# When touching resist lines stay joined after drying

Two neighbouring resist lines touch near their tops when the last liquid leaves. Bending elasticity pulls them apart and contact energy holds them together. The task is to find the line height above which they stay joined. At each **Predict** prompt, stop and write down your answer before reading on.

## 1. Premises and conventions

Let $z$ be the height above the substrate. All energies are per unit length along the lines.

- **Geometry.** Two identical, long, straight lines have height $H$, width $W$ and an initial gap $S$. Other lines play no part.
- **Elasticity.** The resist is isotropic and linearly elastic, with Young's modulus $E$ and Poisson ratio $\nu$. Slopes are small, and bending energy alone is counted. Strain along the line length is zero. The upright shape is free of stress.
- **Supports.** Each line is rigidly clamped at $z=0$ and free at $z=H$.
- **Drying.** The liquid has gone, so no capillary force acts.
- **Contact.** Joining the two sidewalls releases an energy $w_a$ per unit area of the shared contact, and reopening it costs the same. Surfaces that are apart do not attract. The contact carries no friction, and the lines cannot penetrate each other.
- **Motion.** The lines relax slowly. For a given lower edge of the contact, their shape takes the lowest available energy, and the edge then moves in the direction that lowers the total energy.
- **Start.** When the liquid has gone, the lines touch over a nonzero height.

The area in $w_a$ is counted once for the pair of touching sidewalls, not once for each sidewall.

## 2. The bending stiffness of one line

Let $x$ be the distance from the mid-plane of a line and $u(z)$ its sideways displacement. Bending produces the vertical strain $\varepsilon=-x\,u''$.

> **Predict:** The line cannot strain along its length. Does this make it stiffer or softer than a narrow beam with the same $E$?

Call the vertical stress $\sigma_z$ and the stress along the line $\sigma_y$. The stress across the width is zero in plate bending. Zero strain along the line requires

$$\frac{\sigma_y-\nu\sigma_z}{E}=0,\qquad\text{so}\qquad \sigma_y=\nu\sigma_z .$$

The vertical strain is then

$$\varepsilon=\frac{\sigma_z-\nu\sigma_y}{E}=\frac{1-\nu^2}{E}\,\sigma_z .$$

The effective modulus is therefore $E/(1-\nu^2)$, which exceeds $E$ for $\nu\neq0$. The line is stiffer. Integrating the energy density $\tfrac12\sigma_z\varepsilon$ over the width gives the bending energy per unit height:

$$\frac12\,\frac{E}{1-\nu^2}\,(u'')^2\int_{-W/2}^{W/2}x^2\,dx=\frac{D}{2}(u'')^2,\qquad D=\frac{EW^3}{12(1-\nu^2)} .$$

## 3. Why the touching tops lie flat

Let $u_1$ and $u_2$ be the displacements of the two lines, each counted positive toward the other line. Define

$$p=u_1+u_2,\qquad m=u_1-u_2 .$$

The remaining gap at height $z$ is $S-p(z)$. Hence $p\le S$ everywhere, and contact means $p=S$. Since $(u_1'')^2+(u_2'')^2=\tfrac12[(p'')^2+(m'')^2]$, the bending energy of the pair is

$$U_b=\frac D4\int_0^H\left[(p'')^2+(m'')^2\right]dz .$$

> **Predict:** Could the joined tops lower their energy by leaning together to one side?

They could not. Leaning together is described by $m$, which affects neither the gap nor the contact area. Any nonzero $m$ that satisfies the clamping conditions adds positive bending energy. The lowest energy has $m=0$, so each line supplies half of the closure $p$.

Now let $a$ be the lowest height at which the lines touch, with $a<H$. Because $p(0)=0$, this height is greater than zero. At $z=a$ the function $p$ reaches its largest permitted value at an interior point, and its slope is continuous. Therefore

$$p(a)=S,\qquad p'(a)=0 .$$

Above $a$, the bending energy cannot be less than zero and the contact height cannot exceed $H-a$. Setting $p=S$ throughout $a\le z\le H$ attains both bounds at once. With $m=0$, both tops are then vertical and in full contact. The flat top is thus a consequence of energy minimisation.

## 4. The shape below the contact

The free part, $0\le z\le a$, has four end conditions:

$$p(0)=0,\quad p'(0)=0,\quad p(a)=S,\quad p'(a)=0 .$$

> **Predict:** What is the simplest polynomial that can meet all four?

A cubic has enough coefficients. The conditions at the base leave $p_0=Az^2+Bz^3$. The zero slope at $a$ gives $B=-2A/(3a)$, and the closure at $a$ then gives $Aa^2/3=S$. Hence

$$p_0(z)=S\left(\frac{3z^2}{a^2}-\frac{2z^3}{a^3}\right).$$

Its slope, $p_0'=6Sz(a-z)/a^3$, is positive between the ends. The cubic therefore rises steadily to $S$ and first touches it at $z=a$, as required.

It remains to show that no other shape has less bending energy. Write any competitor as $p_0+q$. Both shapes meet the same end conditions, so $q$ and $q'$ vanish at both ends. Integrating by parts gives

$$\int_0^a p_0''q''\,dz=\left[p_0''q'\right]_0^a-p_0'''\left[q\right]_0^a=0,$$

where $p_0'''$ is constant and has been taken out of the integral. It follows that

$$\int_0^a(p_0''+q'')^2dz=\int_0^a(p_0'')^2dz+\int_0^a(q'')^2dz .$$

The last term is not negative, so the cubic has the lowest energy. From

$$p_0''=\frac{6S}{a^2}\left(1-\frac{2z}{a}\right)$$

the bending energy of the two lines together is

$$U_b(a)=\frac D4\,\frac{36S^2}{a^4}\int_0^a\left(1-\frac{2z}{a}\right)^2dz=\frac D4\,\frac{36S^2}{a^4}\,\frac a3=\frac{3DS^2}{a^3}.$$

## 5. The balance between bending and contact

The contact has height $H-a$ and contributes $-w_a(H-a)$. Relative to two upright, separate lines, the total energy is

$$U(a)=\frac{3DS^2}{a^3}-w_a(H-a),\qquad 0<a<H .$$

> **Predict:** Suppose the contact edge moves upward. Which term falls, and which rises?

The free part becomes longer, so the bending energy falls. The contact becomes shorter, so the contact term rises. The two changes balance where

$$\frac{dU}{da}=-\frac{9DS^2}{a^4}+w_a=0 .$$

Call the solution $s$. Then $s^4=9DS^2/w_a$, and inserting $D$ gives

$$\boxed{\,s=\left[\frac{3EW^3S^2}{4(1-\nu^2)w_a}\right]^{1/4}}$$

This is the equilibrium unstuck length: the height of the free part below the flat contact.

To see where the edge moves, use $9DS^2=w_as^4$ to rewrite the derivative:

$$\frac{dU}{da}=w_a\left(1-\frac{s^4}{a^4}\right).$$

- For $a<s$ the derivative is negative. The edge moves up and the contact shrinks.
- For $a>s$ the derivative is positive. The edge moves down and the contact grows.

The edge approaches $s$ from either side, provided that $s$ lies below the top of the line. The second derivative at $a=s$ is $4w_a/s>0$, which confirms a minimum.

## 6. The sticking condition

> **Predict:** What happens if the calculated $s$ is greater than the actual line height $H$?

**Case $H>s$.** The minimum lies on the line. From any initial flat contact, the edge settles at $a=s$ and leaves a joined height $H-s$.

This state also resists changes of shape that break the flat contact. Two kinds of nearby state have to be considered:

1. If a nearby state still has its lowest contact at some $a<H$, Sections 3 and 4 show that its energy is at least $U(a)$. This is at least $U(s)$.
2. If a nearby state has no contact area, its energy is bending energy alone. As its shape and bending energy approach those of the joined state, its energy approaches $3DS^2/s^3$. This lies above $U(s)$ by $w_a(H-s)$, which is positive.

The joined state is therefore a local energy minimum, and the lines remain joined without any liquid.

**Case $H\le s$.** Now $dU/da<0$ for every $a<H$. The edge moves up until the contact area has vanished. An edge touching at the very top has no area and gains no contact energy. Replacing $p$ by $\lambda p$, with $\lambda$ falling from 1 to 0, multiplies the bending energy by $\lambda^2$. The energy falls continuously to zero, and the lines return upright.

Under the stated premises, lines that start with a flat contact therefore remain joined when

$$\boxed{H>s}$$

and separate when $H\le s$.

## 7. Staying joined and having the lowest energy

> **Predict:** If two lines stay joined, must the joined state have less energy than the upright state?

Evaluate the energy at the minimum. Since $3DS^2=w_as^4/3$,

$$U(s)=\frac{w_as}{3}-w_a(H-s)=w_a\left(\frac{4s}{3}-H\right).$$

The upright state has zero energy. This leaves three ranges:

| Line height | Result from an initial flat contact | Lower-energy state |
|---|---|---|
| $H\le s$ | lines separate | upright |
| $s<H<4s/3$ | lines remain joined | upright |
| $H>4s/3$ | lines remain joined | joined |

In the middle range the joined state is metastable. The upright state has less energy, but the lines must first pay to open their contact. The condition for remaining joined is thus $H>s$, while the condition for the joined state to have the lower energy is $H>4s/3$.

The sticking condition can also be solved for the contact energy. For a given height, the lines remain joined when

$$w_a>w_c,\qquad w_c=\frac{3EW^3S^2}{4(1-\nu^2)H^4}.$$

A lower contact energy lengthens the free part in proportion to $w_a^{-1/4}$. Dividing $w_a$ by 16 therefore doubles $s$.

## 8. Numerical illustration: fluorinated resist lines

Consider a model pair of fluorinated resist lines. Their low surface energy enters through an assumed contact energy. The assumed material parameters and the given dimensions are:

| Quantity | Value | Status |
|---|---:|---|
| Young's modulus $E$ | 2 GPa | assumed |
| Poisson ratio $\nu$ | 0.35 | assumed |
| Contact energy $w_a$ | 0.03 J/m² | assumed |
| Line width $W$ | 20 nm | given |
| Initial gap $S$ | 20 nm | given |
| Line height $H$ | 140 nm | given |

If the two sidewalls are identical and their joined interface has no excess energy, then $w_a=2\gamma$. The assumed contact energy then corresponds to a surface energy $\gamma$ of 0.0150 J/m² for each sidewall.

> **Predict:** The formula contains a fourth root. If the contact energy were halved, would $s$ double?

It would grow by the factor $2^{1/4}$, or 1.19. For the tabulated values, the bending stiffness is

$$D=\frac{EW^3}{12(1-\nu^2)},$$

which equals 1.52 × 10⁻¹⁵ J. The equilibrium unstuck length is

$$s=\left(\frac{9DS^2}{w_a}\right)^{1/4},$$

which equals **116 nm**. The line height exceeds this length, so the model lines remain joined after drying. Their flat contact has a height $H-s$ of 23.8 nm.

The small-slope premise can be checked from the cubic. The slope of $p_0$ is greatest at $z=s/2$, where it equals $3S/(2s)$. Each line supplies half of this, so its greatest slope is $3S/(4s)$, or 0.129. The square of this slope is 0.0167, to be compared with 1.

Next compare the energies. The height $4s/3$ is 155 nm, which is greater than $H$. The joined energy $U(s)$ is 4.48 × 10⁻¹⁰ J/m, a positive value relative to the upright pair. These lines are in the metastable range: they stay joined although the upright state has less energy.

Finally, the threshold contact energy $w_c$ for this geometry is 0.0142 J/m². The assumed $w_a$ lies above it. Reducing $w_a$ to $w_c$ or below, with the other values unchanged, makes $s$ at least as large as $H$, and the model lines separate.

The height above which lines stay joined, $s$, is compared with the height above which the joined state has the lower energy, $4s/3$, as the contact energy varies and $E$, $\nu$, $W$ and $S$ keep their tabulated values. Both heights fall as $w_a$ grows, and the model pair lies in the metastable band between them. Following the line at $H$ = 140 nm toward lower contact energy leads out of this band at $w_c$, where it meets the curve for $s$.

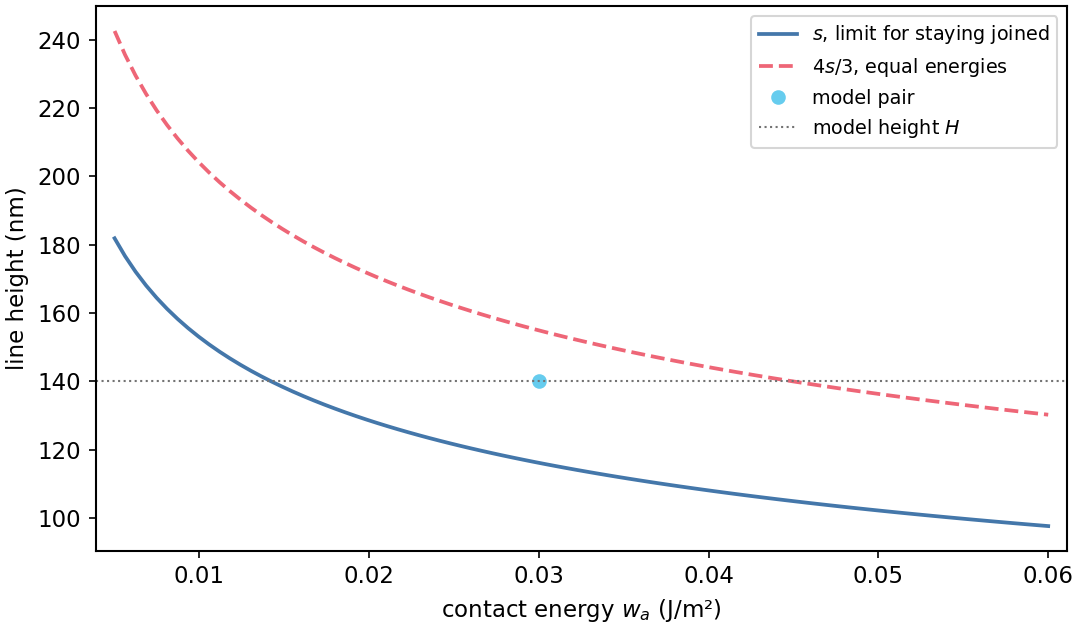

